# Inferring nuclear spin from the rotational Raman spectrum of D₂

## The problem and the data

A cell of deuterium, D₂, serves as a model of the gas in an anneal chamber. It is probed with a laser, and six consecutive Stokes lines of its pure rotational Raman spectrum are recorded. From them we infer the rotational constant $B$, the gas temperature $T$, the spin $I$ of the nuclei, and whether the nuclei are bosons or fermions.

The values below are made for the exercise and rounded as data are, so the inferred parameters belong to the model that follows.

| Line | Raman shift (cm⁻¹) | Line area (arbitrary unit) |
|---|---|---|
| 1 | 179.1 | 512 |
| 2 | 297.6 | 391 |
| 3 | 417.7 | 868 |
| 4 | 536.0 | 392 |
| 5 | 656.0 | 583 |
| 6 | 774.5 | 175 |

The areas have already been divided by the detector response and by the frequency factor of the scattering law. Each shift has a standard deviation $\sigma_\nu$ = 0.5 cm⁻¹. The natural logarithm of each area has a standard deviation $\sigma$ = 0.02, which to first order is a relative error of 2.0 %. All errors are independent and Gaussian with zero mean, and every ± below denotes one standard deviation.

## Premises of the model

1. The two nuclei are identical and have spin $I$. By the spin–statistics theorem, exchanging them multiplies the total wavefunction by $(-1)^{2I}$: by $+1$ for bosons (integer $I$) and by $-1$ for fermions (half-integer $I$).
2. The wavefunction is a product of electronic, vibrational, rotational and nuclear-spin factors. The electronic state is $^1\Sigma_g^+$, and the molecule is in its lowest vibrational state.
3. The molecule is a rigid rotor with energies $E_J=hcB\,J(J+1)$, where $J=0,1,2,\dots$ and $B$ is a wavenumber. The energy does not depend on the nuclear-spin state.
4. The gas is in thermal equilibrium, including the balance between even and odd $J$.
5. The scattering is non-resonant. It is described by a polarisability tensor that is fixed in the molecule, is the same for each $J$, and does not act on the nuclear spins.

## Which spin states go with which rotational levels

Let $\mathbf R$ point from one nucleus to the other, and measure the electron positions $\mathbf r$ from the midpoint. The wavefunction is

$$\Psi=\psi_{\rm el}(\mathbf r;\mathbf R)\,\psi_{\rm vib}(|\mathbf R|)\,Y_{JM}(\theta,\phi)\,\xi ,$$

where $\theta$ and $\phi$ give the direction of $\mathbf R$, $Y_{JM}$ is a spherical harmonic and $\xi$ is the spin state of the two nuclei. Exchange sends $\mathbf R$ to $-\mathbf R$ and swaps the two spin labels, while the electrons stay in place. Take the factors in turn.

**Electronic factor.** A $^1\Sigma$ function is unchanged when the electrons and $\mathbf R$ are rotated together. After the exchange, rotate both by $\pi$ about an axis perpendicular to $\mathbf R$. This restores $\mathbf R$ and leaves the electrons rotated by $\pi$. That rotation equals an inversion through the midpoint times a reflection in a plane containing the bond. The labels $g$ and $+$ state that each of these gives $+1$, so $\psi_{\rm el}$ is unchanged.

**Vibrational factor.** It depends on the bond length, which exchange preserves, so it is unchanged too.

**Rotational factor.** Reversing $\mathbf R$ gives

$$Y_{JM}(\pi-\theta,\phi+\pi)=(-1)^J\,Y_{JM}(\theta,\phi).$$

**Spin factor.** Each nucleus has $n=2I+1$ spin projections $m$. The $n$ product states $|m,m\rangle$ are symmetric. Each of the $n(n-1)/2$ pairs with $m\ne m'$ gives one symmetric and one antisymmetric combination, $|m,m'\rangle\pm|m',m\rangle$. The numbers of symmetric and antisymmetric states are therefore

$$g_+=\frac{n(n+1)}2=(I+1)(2I+1),\qquad g_-=\frac{n(n-1)}2=I(2I+1).$$

If $\xi$ has exchange sign $p=\pm1$, premise 1 requires $p\,(-1)^J=(-1)^{2I}$. This fixes the nuclear-spin weight $g_J$, the number of spin states allowed with each rotational state $(J,M)$:

| Nuclei | Even $J$: weight $g_e$ | Odd $J$: weight $g_o$ |
|---|---|---|
| Bosons | $(I+1)(2I+1)$ | $I(2I+1)$ |
| Fermions | $I(2I+1)$ | $(I+1)(2I+1)$ |

For $I=0$ the odd levels are absent. For $I>0$ define the alternation $\rho=g_e/g_o$ and its logarithm

$$\lambda=\ln\rho=(-1)^{2I}\ln\frac{I+1}{I}. \tag{1}$$

The sign of $\lambda$ gives the statistics, and its magnitude gives the spin:

$$I=\frac1{e^{|\lambda|}-1}. \tag{2}$$

## From weights to spectral lines

The anisotropic part of the polarisability is a rank-2 tensor that is even under $\mathbf R\to-\mathbf R$. It therefore connects $J$ to $J$ and $J\pm2$, and the Stokes lines are the transitions $J\to J+2$. Their shifts are

$$\nu_J=B\,[(J+2)(J+3)-J(J+1)]=B\,(4J+6). \tag{3}$$

Sum the squared matrix element over the initial and final $M$. By the Wigner–Eckart theorem the result, for a fixed polarisation geometry, is a constant times the line strength

$$L_J=(2J+1)(2J+5)\begin{pmatrix}J&2&J+2\\0&0&0\end{pmatrix}^2=\frac{3(J+1)(J+2)}{2(2J+3)},$$

where the bracket is a Wigner 3j symbol. This sum already contains the $2J+1$ orientations of the initial level. Each orientation has a population proportional to $g_J\,e^{-E_J/k_BT}$, so the line area is

$$A_J=K\,g_J\,L_J\,e^{-\beta J(J+1)},\qquad \beta=\frac{hcB}{k_BT}. \tag{4}$$

The constant $K$ collects the gas density, the laser power and the collection efficiency.

By (4), the ratio of neighbouring areas mixes $\rho$ with line strengths and Boltzmann factors. Lines 1 and 2 give 1.31, lines 3 and 4 give 2.21, and lines 5 and 6 give 3.33. To extract $\rho$ we must assign $J$ and fit the temperature along with it.

## Step 1: assign the lines and find B

Miscounting $J$ by one would interchange even and odd, so the assignment comes first. If all levels are present, (3) gives a spacing of $4B$, and the first shift divided by the spacing is $J+3/2$. If alternate levels are absent, the spacing is $8B$ and the quotient is $J/2+3/4$, that is, one of $3/4,\,5/4,\,7/4,\dots$

With $\nu_a$ and $\nu_b$ the first and last shifts, the quotient and its first-order error are

$$q=\frac{5\nu_a}{\nu_b-\nu_a},\qquad \sigma_q=\frac{5\sigma_\nu\sqrt{\nu_a^2+\nu_b^2}}{(\nu_b-\nu_a)^2}.$$

The data give $q$ = 1.504 ± 0.006. This selects $q=3/2$: the six lines start from $J=0,\dots,5$, both parities are present, and $I>0$.

A least-squares fit of (3), with $w_J=4J+6$, gives

$$B=\frac{\sum w_J\nu_J}{\sum w_J^2},\qquad \sigma_B=\frac{\sigma_\nu}{\sqrt{\sum w_J^2}}.$$

The error follows because the variances of independent terms add. The result is $B$ = 29.799 ± 0.012 cm⁻¹.

## Step 2: fit the areas

Define $y_J=\ln(A_J/L_J)$, $s_J=(-1)^J/2$ and $x_J=J(J+1)$. Since $\ln g_J=\tfrac12\ln(g_eg_o)+\lambda s_J$, equation (4) becomes linear in three unknowns:

$$y_J=a+\lambda s_J-\beta x_J,\qquad a=\ln\!\left(K\sqrt{g_eg_o}\right). \tag{5}$$

The absolute weights are absorbed into $a$ together with the unknown $K$, so the spin has to come from $\lambda$.

All $y_J$ have the same variance, so we minimise $\chi^2=\sum d_J^2/\sigma^2$, where $d_J=y_J-a-\lambda s_J+\beta x_J$ is the residual. Let a bar denote the mean over the six lines and a tilde the deviation from it, as in $\tilde x_J=x_J-\bar x$. For any two columns $f$ and $g$ write $C_{fg}=\sum\tilde f_J\tilde g_J$. Minimising over $a$ gives $a=\bar y-\lambda\bar s+\beta\bar x$, and the other two conditions become

$$C_{ss}\lambda-C_{sx}\beta=C_{sy},\qquad C_{sx}\lambda-C_{xx}\beta=C_{xy}.$$

With $D=C_{ss}C_{xx}-C_{sx}^2$, the solutions are weighted sums of the data:

$$\hat\lambda=\sum u_Jy_J,\qquad u_J=\frac{C_{xx}\tilde s_J-C_{sx}\tilde x_J}{D}, \tag{6}$$

$$\hat\beta=\sum v_Jy_J,\qquad v_J=\frac{C_{sx}\tilde s_J-C_{ss}\tilde x_J}{D}. \tag{7}$$

For these six lines $C_{ss}=3/2$, $C_{sx}=-9$, $C_{xx}$ = 667.3 and $D$ = 920.

| $J$ | $L_J$ | $y_J$ | $u_J$ | $v_J$ | $d_J$ |
|---|---|---|---|---|---|
| 0 | 1.000 | 6.2383 | 0.2486 | 0.01413 | 0.010 |
| 1 | 1.800 | 5.3809 | -0.4572 | 0.02065 | -0.008 |
| 2 | 2.571 | 5.8217 | 0.3072 | 0.00435 | -0.022 |
| 3 | 3.333 | 4.7673 | -0.3594 | 0.00435 | 0.018 |
| 4 | 4.091 | 4.9594 | 0.4442 | -0.01848 | 0.012 |
| 5 | 4.846 | 3.5866 | -0.1833 | -0.02500 | -0.010 |

The sums give $\hat\lambda$ = 0.7108 and $\hat\beta$ = 0.06401. The residuals give $\chi^2$ = 3.1. Six data and three parameters leave three degrees of freedom, for which $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The fit is thus consistent with the stated errors.

The data fall on two parallel straight lines, with even $J$ above odd $J$, when $y_J$ is plotted against $x_J$ together with the fit (5). The common slope, $-\hat\beta$ = -0.0640, measures the temperature. The vertical gap, $\hat\lambda$ = 0.711, measures the nuclear-spin alternation and corresponds to a factor of 2.04 in favour of the even levels.

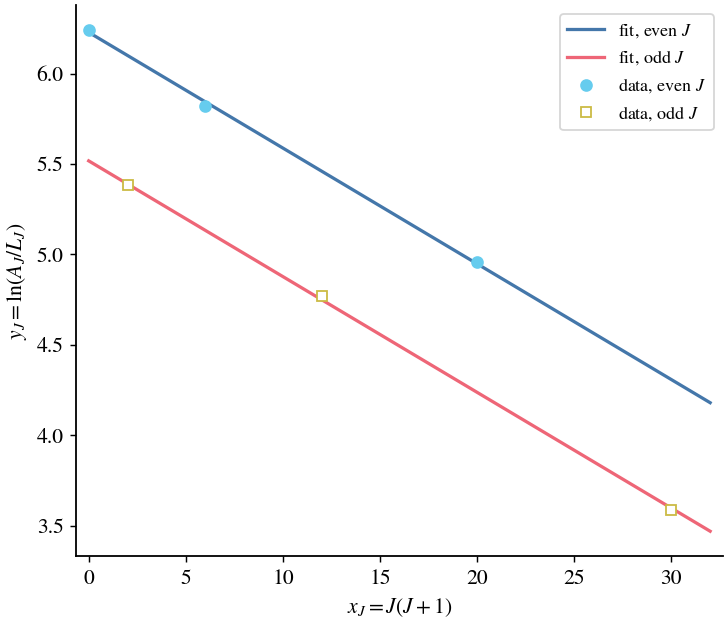

## Step 3: carry the errors through

Equations (6) and (7) are linear, so errors $\delta y_J$ in the data produce

$$\delta\lambda=\sum u_J\,\delta y_J,\qquad \delta\beta=\sum v_J\,\delta y_J. \tag{8}$$

For independent errors, $\sigma_\lambda^2=\sigma^2\sum u_J^2$. Squaring the weights in (6) gives

$$\sum u_J^2=\frac{C_{xx}^2C_{ss}-2C_{xx}C_{sx}^2+C_{sx}^2C_{xx}}{D^2}=\frac{C_{xx}}D .$$

The sums of $v_J^2$ and $u_Jv_J$ reduce in the same way, so

$$\sigma_\lambda^2=\sigma^2\frac{C_{xx}}D,\qquad \sigma_\beta^2=\sigma^2\frac{C_{ss}}D,\qquad \operatorname{cov}(\hat\lambda,\hat\beta)=\sigma^2\frac{C_{sx}}D. \tag{9}$$

Here $\sigma_\lambda$ = 0.0170 and $\sigma_\beta$ = 0.00081. The correlation coefficient is $C_{sx}/\sqrt{C_{ss}C_{xx}}$ = -0.28. It is negative because the odd lines lie at higher energy on average, so that a lower temperature and a larger $\lambda$ both weaken them relative to the even lines.

The physical parameters follow by first-order propagation. Differentiating (2) for $\lambda>0$ gives $dI/d\lambda=-e^\lambda/(e^\lambda-1)^2=-I(I+1)$. The temperature is $T=hcB/(k_B\beta)$, and the errors of $B$ and $\beta$ are independent because one comes from the shifts and the other from the areas. Hence

$$\sigma_\rho=\rho\,\sigma_\lambda,\qquad \sigma_I=I(I+1)\,\sigma_\lambda,\qquad \left(\frac{\sigma_T}{T}\right)^2=\left(\frac{\sigma_\beta}{\beta}\right)^2+\left(\frac{\sigma_B}{B}\right)^2 .$$

| Parameter | Inferred value |
|---|---|
| Alternation $\rho$ | 2.036 ± 0.035 |
| Spin $I$, treated as continuous | 0.966 ± 0.032 |
| Temperature $T$ | 670 ± 8 K |

The areas dominate the temperature error: $\beta$ is uncertain by 1.26 % and $B$ by 0.04 %.

## Step 4: choose among the allowed spins

The spin must be an integer or a half-integer, so (1) allows a discrete set of values of $\lambda$. Since (5) is linear, holding $\lambda$ at a candidate value and refitting $a$ and $\beta$ raises $\chi^2$ by $z^2$, where $z=(\hat\lambda-\lambda)/\sigma_\lambda$.

| $I$ | Statistics | $g_e:g_o$ | $\lambda$ | $z$ |
|---|---|---|---|---|
| 1/2 | fermions | 1 : 3 | -1.099 | 106.2 |
| 1 | bosons | 6 : 3 | 0.693 | 1.0 |
| 3/2 | fermions | 6 : 10 | -0.511 | 71.7 |
| 2 | bosons | 15 : 10 | 0.405 | 17.9 |

Higher integer spins have $0<\lambda<\ln(3/2)$, and higher half-integer spins have $\lambda<0$. All of them lie farther from $\hat\lambda$ than $I=2$ does.

**The data select bosons of spin $I=1$, with six spin states for even $J$ and three for odd $J$: an alternation of 2 : 1.** The sign of $\hat\lambda$ calls for an integer spin, and its magnitude separately gives a value within two standard deviations of 1.

Equation (9) also yields a specification for the measurement. The gap in $|\lambda|$ between spins $I$ and $I+1$, which share the same statistics, is $\ln[(I+1)^2/(I(I+2))]$. For $I=1$ it is $\ln(4/3)$. Placing the midpoint three standard deviations from each candidate requires $6\sigma_\lambda\le\ln(4/3)$, which with these six lines means $\sigma\le$ 0.056.

## Two systematic errors

### A residual slope in the detector response

Equation (8) holds for systematic errors as well. A common gain error adds the same amount to each $y_J$ and drops out, because $\sum u_J=\sum v_J=0$.

Now let the response correction leave a factor $e^{\eta J}$ in the areas. By (3), this is an exponential slope across the spectrum. Then $\delta y_J=\eta J$, and

$$\delta\lambda=\eta\sum Ju_J,\qquad \delta\beta=\eta\sum Jv_J ,$$

where the two sums are -0.0609 and -0.1565. Take an assumed slope $\eta$ = 0.02, a mismatch of 10.5 % between the first and last lines. It moves $\hat\lambda$ by -0.0012, less than a tenth of $\sigma_\lambda$. It raises the inferred temperature by 34 K, more than three times $\sigma_T$. Such a slope biases the thermometer beyond its statistical error and leaves the choice of spin unchanged.

### A gas whose even and odd levels have not equilibrated

Relax premise 4. Suppose the numbers $N_e$ and $N_o$ of molecules with even and odd $J$ were fixed in equilibrium at a storage temperature $T_0$, and that each group has since reached $T$ without converting into the other. Define

$$Z_{e}=\sum_{J\ \rm even}(2J+1)e^{-E_J/k_BT},\qquad Z_{o}=\sum_{J\ \rm odd}(2J+1)e^{-E_J/k_BT},\qquad Q(T)=\frac{Z_e}{Z_o}.$$

Storage sets $N_e/N_o=\rho\,Q(T_0)$. In (4), the weights $g_e$ and $g_o$ are replaced by quantities proportional to $N_e/Z_e(T)$ and $N_o/Z_o(T)$. The fit therefore returns the apparent alternation

$$\rho_{\rm app}=\rho\,\frac{Q(T_0)}{Q(T)}. \tag{10}$$

At the fitted temperature $Q$ = 1.0000, so a fully equilibrated gas with $I=1$ has a fraction 0.667 of its molecules in even levels. For $\rho=2$, an assumed storage temperature of 300 K gives $\rho_{\rm app}$ = 2.000, and an assumed 80 K gives 2.313.

The spectrum still has the form (5), so the residuals cannot reveal this error. Solving (10) for $T_0$ shows that a model gas with $I=2$ and the same $B$, stored at 65 K, would reproduce the fitted alternation. The inference $I=1$ thus rests on premise 4. Conversely, when $I$ is known beforehand, the same fit measures the composition of the gas through $N_e/N_o=\rho_{\rm app}\,Q(T)$.